# Appendix: Mean pressure and the critical ratio of pull speed to temperature gradient

## 1. Premises and notation

A silicon crystal grows at speed $v>0$. The coordinate $z$ runs from the growth interface into the crystal, and $G=-dT/dz$ at $z=0$, where $T=T_m$. Vacancies (V) and self-interstitials (I) have concentrations $C_V$, $C_I$ and diffusivities $D_V$, $D_I$. The premises are:

- The state is steady and one-dimensional, and $1/T=1/T_m+Gz/T_m^2$ in the layer considered.
- Recombination keeps the product $C_VC_I$ at its local equilibrium value. At $z=0$ both concentrations have their equilibrium values $C_{Ve}$ and $C_{Ie}$.
- $T_m$, $D_V$ and $D_I$ are constants, independent of stress and position.
- Stress is uniform in the layer. Normal stresses are positive in tension, and the mean pressure is $P=-(\sigma_1+\sigma_2+\sigma_3)/3$, positive in compression.
- Stress changes the formation enthalpy of defect $i$ from $E_i$ to $E_i+PW_i$. The effective formation volume $W_i$ is independent of temperature and pressure, and the formation entropy is independent of pressure.

The mean enthalpy at zero pressure is $E=(E_V+E_I)/2$. The critical ratio is $x_{cr}=(v/G)_{cr}$, at which neither defect survives in excess after recombination. The signs $C_{Ve}>C_{Ie}$ and $D_IC_{Ie}>D_VC_{Ve}$ are assumed, so that $x_{cr}$ is positive.

### The critical ratio at zero pressure

Recombination removes vacancies and interstitials in pairs. The difference of their fluxes,

$$F=v(C_V-C_I)-D_V\frac{dC_V}{dz}+D_I\frac{dC_I}{dz},$$

is therefore independent of $z$. Where the gradients have died out, $C_V-C_I=F/v$, so the critical condition is $F=0$.

With the stated temperature profile, the equilibrium product falls as

$$C_VC_I=C_{Ve}C_{Ie}\,e^{-2qz},\qquad q=\frac{EG}{kT_m^2}.$$

Write $C_V=S(z)e^{-qz}$ and $C_I=(\Pi/S)e^{-qz}$, with $\Pi=C_{Ve}C_{Ie}$ and $S(0)=C_{Ve}$. Then $F=0$ becomes

$$S'\left(D_V+\frac{D_I\Pi}{S^2}\right)=(v+qD_V)S-(v+qD_I)\frac{\Pi}{S}.$$

The right side vanishes at one positive value $S_*$. Above it $S$ grows, and $C_V$ finally increases as $e^{vz/D_V}$. Below it $S$ falls, and $C_I$ finally increases as $e^{vz/D_I}$. A bounded solution thus requires $S=S_*=C_{Ve}$ throughout, which gives

$$v(C_{Ve}-C_{Ie})=q(D_IC_{Ie}-D_VC_{Ve}).$$

Division by $G$ yields

$$x_{cr}(0)=\frac{E}{kT_m^2}\,\frac{D_IC_{Ie}-D_VC_{Ve}}{C_{Ve}-C_{Ie}}.\tag{1}$$

### The stressed element

The element considered lies on the axis of the crystal, in the layer next to the growth interface. It carries an equal biaxial tension $\sigma=$ 5 MPa in the plane parallel to the interface. The stress normal to that plane is zero:

$$\sigma_1=\sigma_2=\sigma,\qquad \sigma_3=0.$$

## 2. A wrong attempt

**This attempt is wrong, and so is its answer.**

**Step W1.** Pressure changes the mean enthalpy to $E+P(W_V+W_I)/2$ and multiplies each interface concentration by $e^{-PW_i/(kT_m)}$.

**Step W2.** Tension is negative pressure. The element is under a tension $\sigma$, so

$$P=-\sigma.$$

**Step W3.** Insert this pressure into the changes of step W1, apply them to equation (1), and differentiate the logarithm at $\sigma=0$:

$$\left(\frac{d\ln x_{cr}}{d\sigma}\right)_{\text{wrong}}=-\frac{W_V+W_I}{2E}-\frac{1}{kT_m}\left[\frac{D_VC_{Ve}W_V-D_IC_{Ie}W_I}{D_IC_{Ie}-D_VC_{Ve}}+\frac{C_{Ve}W_V-C_{Ie}W_I}{C_{Ve}-C_{Ie}}\right].$$

**Step W4.** Multiply by $\sigma$. With the model parameters listed in section 6, the attempt gives a first-order change of $\ln x_{cr}$ of 2.21 percent. This is the wrong answer.

## 3. The symptom

Apply the rule of step W2 to three loads, each an equal biaxial tension of the same size $\sigma$ but in a different coordinate plane:

| Load | $\sigma_1$ | $\sigma_2$ | $\sigma_3$ | Pressure by the rule of W2 |
|---|---:|---:|---:|---:|
| A | $\sigma$ | $\sigma$ | $0$ | $-\sigma$ |
| B | $0$ | $\sigma$ | $\sigma$ | $-\sigma$ |
| C | $\sigma$ | $0$ | $\sigma$ | $-\sigma$ |
| Sum | $2\sigma$ | $2\sigma$ | $2\sigma$ | $-3\sigma$ |

Mean pressure is linear in the stresses, so the entries of the last column must add. The summed load, however, is a hydrostatic tension $2\sigma$, and its pressure is $-2\sigma$ by definition. The rule returns $-3\sigma$.

The contradiction also gives the size of the fault. The three loads differ by a permutation of the axes, so they have equal mean pressures. Each must contribute one third of $-2\sigma$, which is $-2\sigma/3$. The rule overstates the magnitude of the pressure by a factor $3/2$.

## 4. The faulty line

The faulty line is $P=-\sigma$ in step W2. It takes the common value of two principal stresses for the mean of all three. The third principal stress is zero, but it still counts in the divisor:

$$P=-\frac{\sigma+\sigma+0}{3}=-\frac{2\sigma}{3}.\tag{2}$$

The sign in step W2 is right, since tension makes $P$ negative. What is lost is the factor of two thirds.

## 5. The mended derivation

### Pressure in the critical ratio

At temperature $T$ and pressure $P$, the equilibrium concentration of defect $i$ is

$$C_{ie}(T,P)=N_i\exp\left(-\frac{E_i+PW_i}{kT}\right),$$

where $N_i$ contains the site density and the entropy factor and is constant. At the interface this gives

$$C_{ie}(T_m,P)=C_{ie}\,e^{-PW_i/(kT_m)}.$$

Here and below, $C_{ie}$ without arguments is the value at $T_m$ and zero pressure.

The product of the two equilibrium concentrations contains the sum of the enthalpies, $2E+P(W_V+W_I)$. Its decay with $z$ is therefore governed by $E+P(W_V+W_I)/2$ in place of $E$. The argument that led to equation (1) applies unchanged at uniform pressure, so

$$x_{cr}(P)=\frac{E+P(W_V+W_I)/2}{kT_m^2}\;\frac{A(P)}{B(P)},\tag{3}$$

with

$$A(P)=D_IC_{Ie}e^{-PW_I/(kT_m)}-D_VC_{Ve}e^{-PW_V/(kT_m)},$$

$$B(P)=C_{Ve}e^{-PW_V/(kT_m)}-C_{Ie}e^{-PW_I/(kT_m)}.$$

### The three logarithmic derivatives

At $P=0$ the enthalpy factor contributes

$$\frac{d}{dP}\ln\left[E+\frac{P(W_V+W_I)}{2}\right]=\frac{W_V+W_I}{2E}.$$

The numerator contributes

$$\frac{A'(0)}{A(0)}=\frac{1}{kT_m}\,\frac{D_VC_{Ve}W_V-D_IC_{Ie}W_I}{D_IC_{Ie}-D_VC_{Ve}}.$$

The denominator enters with a minus sign:

$$-\frac{B'(0)}{B(0)}=\frac{1}{kT_m}\,\frac{C_{Ve}W_V-C_{Ie}W_I}{C_{Ve}-C_{Ie}}.$$

Their sum is the pressure derivative, denoted $\Lambda$:

$$\boxed{\Lambda=\left.\frac{d\ln x_{cr}}{dP}\right|_{0}=\frac{W_V+W_I}{2E}+\frac{1}{kT_m}\left[\frac{D_VC_{Ve}W_V-D_IC_{Ie}W_I}{D_IC_{Ie}-D_VC_{Ve}}+\frac{C_{Ve}W_V-C_{Ie}W_I}{C_{Ve}-C_{Ie}}\right]}\tag{4}$$

### From pressure to biaxial stress

Equation (2) gives $dP/d\sigma=-2/3$. The chain rule then yields

$$\left.\frac{d\ln x_{cr}}{d\sigma}\right|_{0}=-\frac{2}{3}\Lambda.\tag{5}$$

The wrong attempt had $-\Lambda$ in this place. Its expression in the formation volumes was the correct pressure derivative, attached to the wrong pressure.

## 6. Size of the error on the crystal axis

The following parameters are assumed for a model crystal. The results are those of the model.

| Assumed parameter | Value | Unit |
|---|---:|---|
| $T_m$ | 1685 | K |
| $E$ | 4 | eV |
| $C_{Ve}$ | 8 × 10¹⁴ | cm$^{-3}$ |
| $C_{Ie}$ | 6 × 10¹⁴ | cm$^{-3}$ |
| $D_V$ | 4 × 10⁻⁵ | cm$^2$ s$^{-1}$ |
| $D_I$ | 5 × 10⁻⁴ | cm$^2$ s$^{-1}$ |
| $W_V$ | −10 | Å$^3$ |
| $W_I$ | 15 | Å$^3$ |

These values satisfy both sign conditions of section 1. Equation (1) gives $x_{cr}(0)=$ 0.00219 mm$^2$ K$^{-1}$ s$^{-1}$. The three contributions to equation (4) are:

| Contribution to $\Lambda$ | Value in GPa$^{-1}$ |
|---|---:|
| Mean enthalpy | 0.00390 |
| Difference of the products $DC$ | −0.773 |
| Difference of the concentrations | −3.65 |
| Sum $\Lambda$ | −4.42 |

The derivative is negative, so tension raises the critical ratio in this model. For the speeds below, the gradient is held at an assumed $G=$ 3 K/mm, and the critical speed is $v_{cr}=x_{cr}G$. Without stress it is 6570 nm/s.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Mean pressure in MPa | −5 | −3.33 |
| First-order change of $\ln x_{cr}$ in percent | 2.21 | 1.47 |
| First-order change of $v_{cr}$ in nm/s | 145 | 96.9 |

The error in the change of $\ln x_{cr}$ is

$$-\Lambda\sigma-\left(-\frac{2}{3}\Lambda\sigma\right)=-\frac{1}{3}\Lambda\sigma,$$

which equals 0.737 percentage points. At the stated gradient it corresponds to 48.4 nm/s in the critical speed. The error is half of the correct change. This fraction follows from equation (5) and does not depend on the assumed parameters, provided $\Lambda\neq0$.

Equation (3), evaluated without expansion at the correct pressure, gives a change of $\ln x_{cr}$ of 1.48 percent. The mended first-order value lies closer to it than the wrong one does.

Step W2 sets $P=-\sigma$, and the figure shows the effect of this error on the change of $\ln x_{cr}$ as the tension $\sigma$ varies, with the assumed parameters of the model crystal in the table above held fixed. The unexpanded result of equation (3) starts along the mended line and bends slightly above it as the tension grows, while the line of the wrong attempt is too steep from the start.

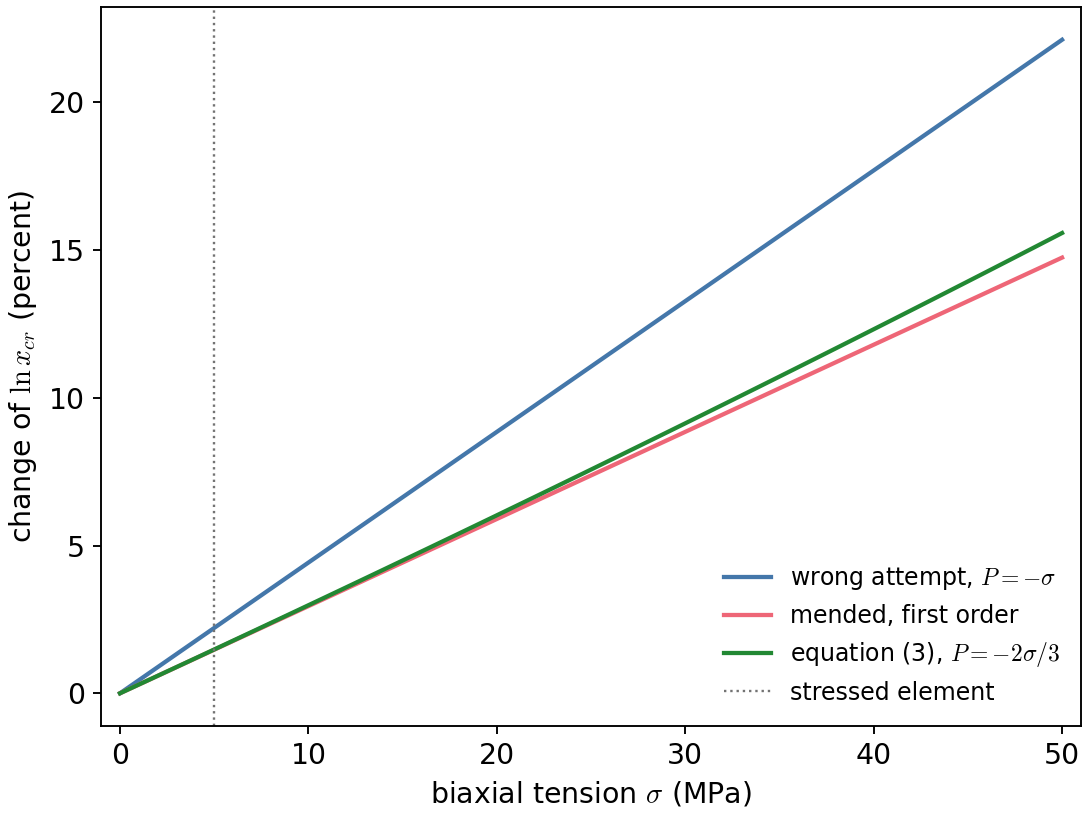

